# Grain-boundary energy in the sintering stress

A die-attach layer of metal particles densifies under applied pressure $p$ and its own sintering stress $S$. A simple estimate of $S$ can count only free surface and assign no energy to the grain boundaries that form at the necks. This tutorial restores that energy.

## Where the assumption enters

Let $\rho$ be the relative density, $s$ the free surface area per solid volume, and $\gamma$ a constant, isotropic surface energy. The solid volume is fixed, so the layer volume per solid volume is $v=1/\rho$. Pressure is hydrostatic and measured relative to the gas in the pores. Both $p$ and $S$ are positive when they favour shrinkage.

With interfacial free energy $f$ per solid volume, a virtual change $dv<0$ releases $-(p+S)\,dv$, where

$$S=\frac{df}{dv}=-\rho^2\frac{df}{d\rho}.$$

The assumption enters at $f=\gamma s$. For touching spheres of radius $R$, $s=3/R$ at the initial density $\rho_0$. If $s$ falls linearly to zero at $\rho=1$, then

$$S_0=\frac{3\gamma\rho^2}{R(1-\rho_0)}.$$

## The correction

Let $b$ be the boundary area per solid volume and $\gamma_b$ its constant energy per area. Now $f=\gamma s+\gamma_b b$, and

$$S=-\rho^2\left(\gamma\frac{ds}{d\rho}+\gamma_b\frac{db}{d\rho}\right).$$

To find $b$, take single-crystal spheres on a simple cubic lattice that shrinks equally in all directions. They touch at points initially, so $b=0$ and $\rho_0=\pi/6$. Each particle keeps its volume, without grain growth, and finally fills a cube of edge $a=(4\pi/3)^{1/3}R$. Two cubes share each face, so the final boundary area per solid volume is

$$b_1=\frac{6a^2/2}{a^3}=\frac{3}{a}=\frac{3\beta}{R},\qquad \beta=\left(\frac{3}{4\pi}\right)^{1/3}=0.620.$$

Let $b$ rise linearly with $\rho$ from zero to $b_1$. Then $db/d\rho=3\beta/[R(1-\rho_0)]$, which gives

$$S=S_0\left(1-\beta\frac{\gamma_b}{\gamma}\right).$$

The linear paths set how the correction is distributed over density, but not its total. For any smooth paths with the same end values,

$$\int_1^{1/\rho_0}S\,dv=\frac{3\gamma}{R}-\gamma_b b_1=\frac{3\gamma}{R}\left(1-\beta\frac{\gamma_b}{\gamma}\right).$$

Boundaries therefore take the fraction $\beta\gamma_b/\gamma$ of the total surface-energy release, whatever the path.

## Size at 10 MPa

Consider a model metal layer with particles 50 nm in diameter, so $R=25$ nm. Assume $\gamma=1.5$ J/m², $\gamma_b=0.5$ J/m² and a current density $\rho=0.8$.

| Quantity | Boundary energy omitted | Boundary energy included |
|---|---:|---:|
| Sintering stress (MPa) | 242 | 192 |
| Particle diameter at which $S=p$ (nm) | 1210 | 959 |

The correction lowers $S$ by 50.0 MPa, or 20.7%. This reduction exceeds the whole applied pressure, yet the corrected sintering stress still exceeds that pressure too.

At fixed $\rho$ and $\rho_0$, $S$ varies as $1/R$. The diameter above which the applied pressure overtakes $S$ therefore shrinks by the same percentage. In this model, omitting boundary energy overstates both the sintering stress and the particle size at which pressing at 10 MPa becomes the larger drive.

With boundary energy included, the sintering stress lies below the estimate that omits it at every particle diameter plotted, for fixed $\rho=0.8$, $\rho_0=\pi/6$, $\gamma=1.5$ J/m² and $\gamma_b=0.5$ J/m². Both curves fall as the particles get larger, and the corrected one meets the applied pressure of 10 MPa first, at 959 nm instead of 1210 nm.

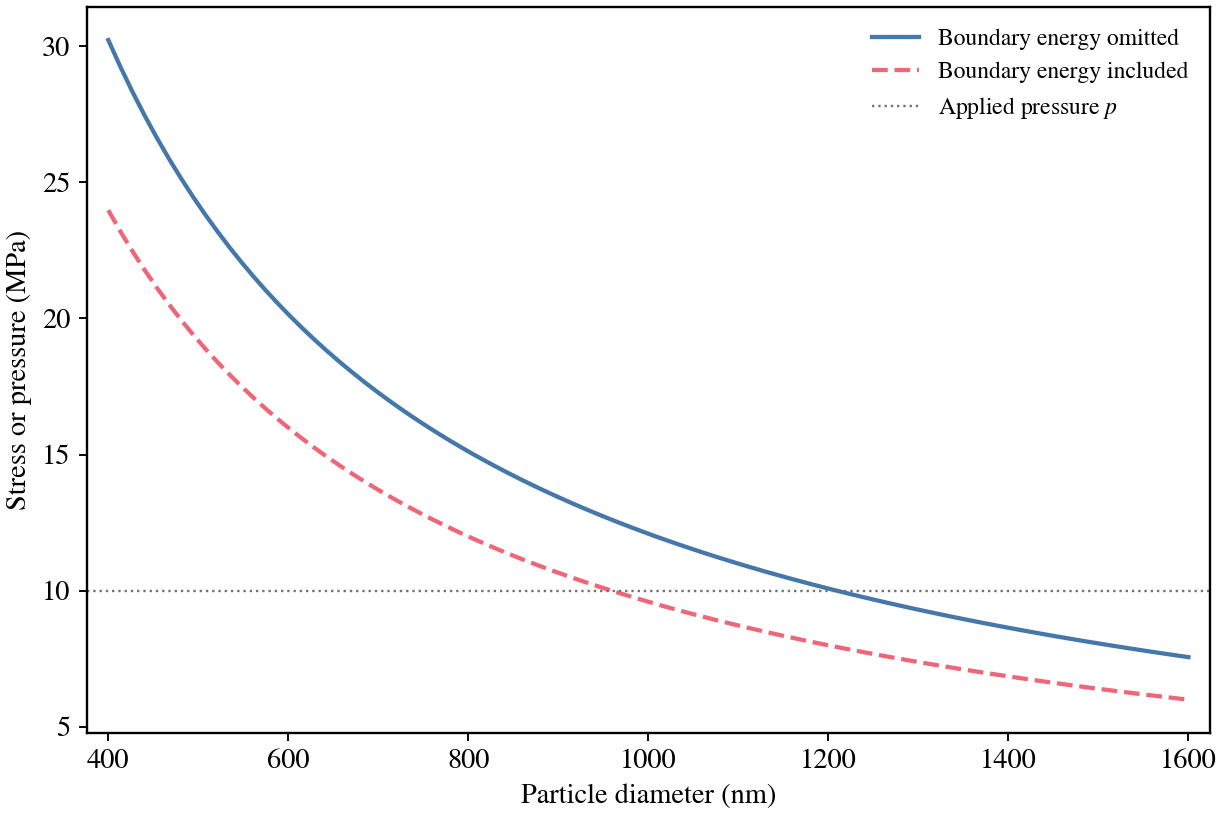

